# Weighing a thick deposit by frequency: the Z-match equation and its Sauerbrey limit

**Student:** A quartz plate rings at $f_0$ when bare and at a lower frequency $f$ under a metal film. I want the film's mass per area $m$. Why can't I treat the deposit as a little extra quartz?

**Lecturer:** Because the film also shears, with its own stiffness. We'll let it do so. The premises are:

1. Plate and film are laterally infinite, uniform and lossless. They have thicknesses $h_q, h_f$, densities $\rho_q, \rho_f$ and effective shear moduli $\mu_q, \mu_f$. Both respond linearly.
2. The motion is pure thickness shear: an in-plane displacement $u(z,t)$ that depends on the depth $z$ alone, with shear stress $\mu\,\partial u/\partial z$.
3. The film is rigidly bonded, both outer faces are stress-free, and the electrodes have no mass.
4. $\rho_q$, $\mu_q$ and $h_q$ stay the same during deposition.

Here $m=\rho_f h_f$, and $\Delta f=f-f_0$ is negative when the frequency falls.

## The standing waves

**Student:** What shape does the motion take?

**Lecturer:** Newton's law for a thin slice gives, in each layer,

$$\rho\,\frac{\partial^2u}{\partial t^2}=\mu\,\frac{\partial^2u}{\partial z^2}.$$

For $u=U(z)\cos\omega t$ with $\omega=2\pi f$, this becomes $U''=-k^2U$, where $k=\omega/v$ and $v=\sqrt{\mu/\rho}$. The solutions are combinations of $\cos kz$ and $\sin kz$.

Put the free quartz face at $z=0$ and the interface at $z=h_q$. A free face requires $U'=0$, which removes the sine measured from that face. Hence

$$U_q=A\cos(k_qz),\qquad U_f=B\cos\big(k_f(h_q+h_f-z)\big).$$

**Student:** And the bare plate?

**Lecturer:** Its second face is free too, so $\sin(k_qh_q)=0$. The fundamental has $k_qh_q=\pi$, which gives

$$h_q=\frac{v_q}{2f_0},\qquad N_q\equiv f_0h_q=\frac{v_q}{2}=\frac12\sqrt{\frac{\mu_q}{\rho_q}}.$$

The frequency constant $N_q$ contains no thickness. Two consequences follow:

$$\rho_qN_q=\tfrac12\sqrt{\rho_q\mu_q},\qquad k_qh_q=\frac{\pi f}{f_0}\ \text{ at any } f.$$

## Joining the layers

**Student:** Where does the bond enter?

**Lecturer:** It makes displacement and shear stress continuous at $z=h_q$. Write $a=k_qh_q$ and $b=k_fh_f$:

$$A\cos a=B\cos b,\qquad -\mu_qk_qA\sin a=\mu_fk_fB\sin b.$$

Since $\mu k=\omega\sqrt{\rho\mu}$, define $\zeta=\sqrt{\rho\mu}$ for each layer and cancel $\omega$. The two linear equations for $A$ and $B$ have a nonzero solution if their determinant vanishes:

$$\zeta_q\sin a\cos b+\zeta_f\cos a\sin b=0.\tag{1}$$

**Student:** You're about to divide by cosines. What if one of them is zero?

**Lecturer:** Restrict the shift to $f_0/2<f\le f_0$. Then $\pi/2<a\le\pi$, so $\cos a\neq0$. If $\cos b$ were zero, $\sin b$ would be $\pm1$, and the second term of (1) would be left with nothing to cancel it. So neither cosine vanishes, and division gives

$$\tan b=-\frac{\zeta_q}{\zeta_f}\tan a.$$

Now write $a=\pi-\delta$ with $\delta=\pi(f_0-f)/f_0$. Because $\tan(\pi-\delta)=-\tan\delta$,

$$\tan b=Z\tan\delta,\qquad Z=\frac{\zeta_q}{\zeta_f}=\sqrt{\frac{\rho_q\mu_q}{\rho_f\mu_f}}.\tag{2}$$

**Student:** The mass has disappeared.

**Lecturer:** It sits in $b$. Insert $h_f=m/\rho_f$ and $v_f=\sqrt{\mu_f/\rho_f}$:

$$b=\frac{2\pi f h_f}{v_f}=\frac{2\pi f m}{\zeta_f}=\frac{2\pi f mZ}{\zeta_q}=\frac{\pi f mZ}{\rho_qN_q}.$$

The last step uses $\zeta_q=2\rho_qN_q$.

## Choosing the branch

**Student:** A tangent doesn't fix its angle. You could add $\pi$ to $b$ and still satisfy (2).

**Lecturer:** Yes, so the general solution is $b=\arctan(Z\tan\delta)+n\pi$. Since $b\ge0$ and the arctangent lies between $0$ and $\pi/2$, $n$ is a non-negative integer. Each $n$ gives a curve of $m$ against $f$.

Follow the resonance continuously from the bare plate, where $m=0$ and $f=f_0$. That point lies on the curve $n=0$. At a given $f$, curves with different $n$ have different $m$, so they don't meet. While $f$ stays in our range, the resonance therefore remains on $n=0$:

$$\boxed{m=\frac{N_q\rho_q}{\pi Zf}\arctan\!\left[Z\tan\!\left(\pi\,\frac{f_0-f}{f_0}\right)\right]}\tag{3}$$

As $f$ falls, both $1/f$ and the arctangent grow. So $m$ rises strictly, and one frequency on this branch means one mass.

## The small-shift limit

**Student:** The Sauerbrey formula has no $Z$ at all. How can both be right?

**Lecturer:** Expand (3) in $x=(f_0-f)/f_0$ at fixed $Z$. From $\tan y=y+y^3/3+\dots$ and $\arctan y=y-y^3/3+\dots$,

$$\frac{\arctan(Z\tan\pi x)}{\pi Z}=x+\frac{\pi^2(1-Z^2)}{3}x^3+O(x^5).$$

With $f=f_0(1-x)$ and $1/(1-x)=1+x+x^2+\dots$,

$$\frac{mf_0}{N_q\rho_q}=x+x^2+\left[1+\frac{\pi^2(1-Z^2)}{3}\right]x^3+O(x^4).\tag{4}$$

The film's stiffness first enters at third order. Keeping the first order gives $x=mf_0/(N_q\rho_q)$. Since $\Delta f=-f_0x$ and $N_q\rho_q=\tfrac12\sqrt{\rho_q\mu_q}$,

$$\boxed{\Delta f=-\frac{2f_0^2\,m}{\sqrt{\rho_q\mu_q}}}\tag{5}$$

**Student:** So if $Z=1$, equation (5) holds for large shifts too?

**Lecturer:** No. For $Z=1$ the arctangent undoes the tangent, and (3) becomes

$$m=N_q\rho_q\left(\frac1f-\frac1{f_0}\right).\tag{6}$$

This is linear in the period $1/f$, not in the frequency. The term $x^2$ in (4) survives whatever $Z$ is.

## A thick aluminium deposit

**Student:** Then show me a case where it matters.

**Lecturer:** Take a plate with $f_0=$ 6 MHz and a film that lowers the frequency by 10 percent, to 5.40 MHz. For the model plate I assume $\rho_q=$ 2.65 g/cm³ and $\mu_q=$ 30 GPa. For the film I assume a density of 2.7 g/cm³ and a single crystal of aluminium with a cube axis along the plate normal.

**Student:** Why does the orientation matter?

**Lecturer:** It decides which modulus is $\mu_f$. With a cube axis along $z$, an in-plane displacement that depends on $z$ alone produces the stresses $C_{44}\,\partial u_x/\partial z$ and $C_{44}\,\partial u_y/\partial z$, and no normal stress. Thus $\mu_f=C_{44}$ for every in-plane direction of motion. The compiled room-temperature value is $C_{44}=$ 28.34 GPa (listed by Blaschke).

The steps are:

- The frequency constant is $N_q=$ 1680 m/s, so the plate is 0.280 mm thick.
- The impedance ratio is $Z=$ 1.019.
- The angle is $\delta=$ 0.3142 rad, and $\arctan(Z\tan\delta)=$ 0.3198 rad.
- Equation (3) gives $m=$ 82.45 g/m², a film 0.0305 mm thick.

**Student:** How do I know the inversion is right?

**Lecturer:** Put that thickness back into (1) and solve for the frequency numerically. The root is 5.400 MHz, the frequency we started from.

**Student:** And Sauerbrey?

**Lecturer:** Solving (5) for the mass gives 74.30 g/m², which is 9.89 percent below the result of (3).

**Student:** So the film's elasticity causes that gap?

**Lecturer:** Test it with (6), which sets $Z=1$. It gives 82.56 g/m², which differs from (3) by 0.13 percent. In this model, then, most of the gap comes from the factor $1/f$, and the impedance mismatch supplies a small correction. The mass obtained from (3) is $m=$ **82.45 g/m²**.

$(f_0-f)/f_0$ is varied in the plot of the mass obtained from (3), (5) and (6), with $f_0=$ 6 MHz and the quartz and aluminium constants of the example held fixed, so that $Z=$ 1.019 in (3). The Sauerbrey line falls further and further below the other two curves as the frequency drop grows, while (3) and (6) stay close together.

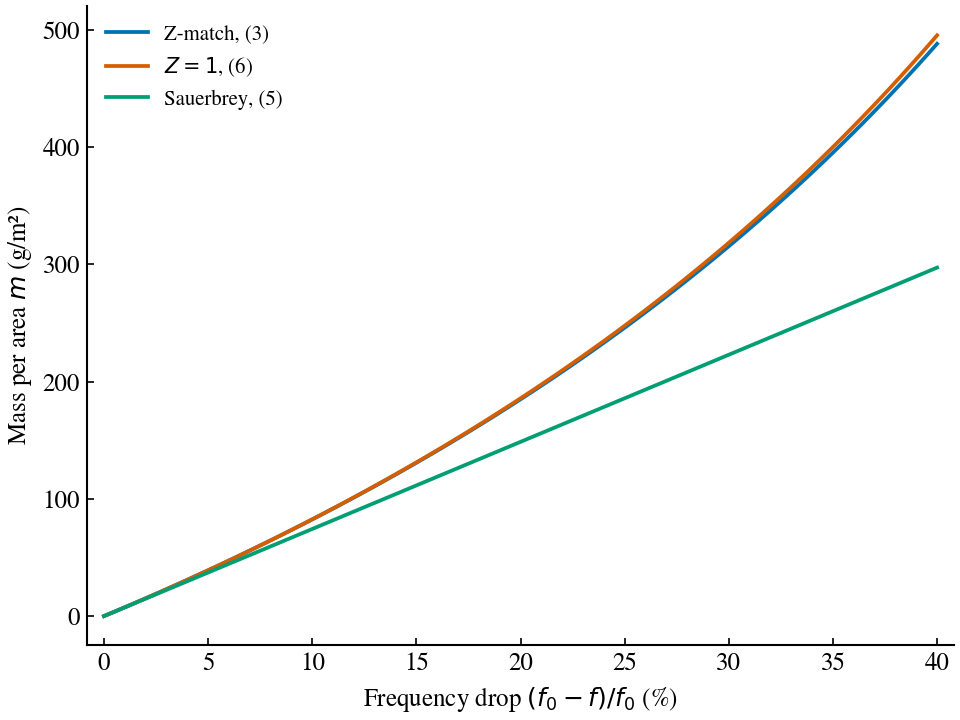

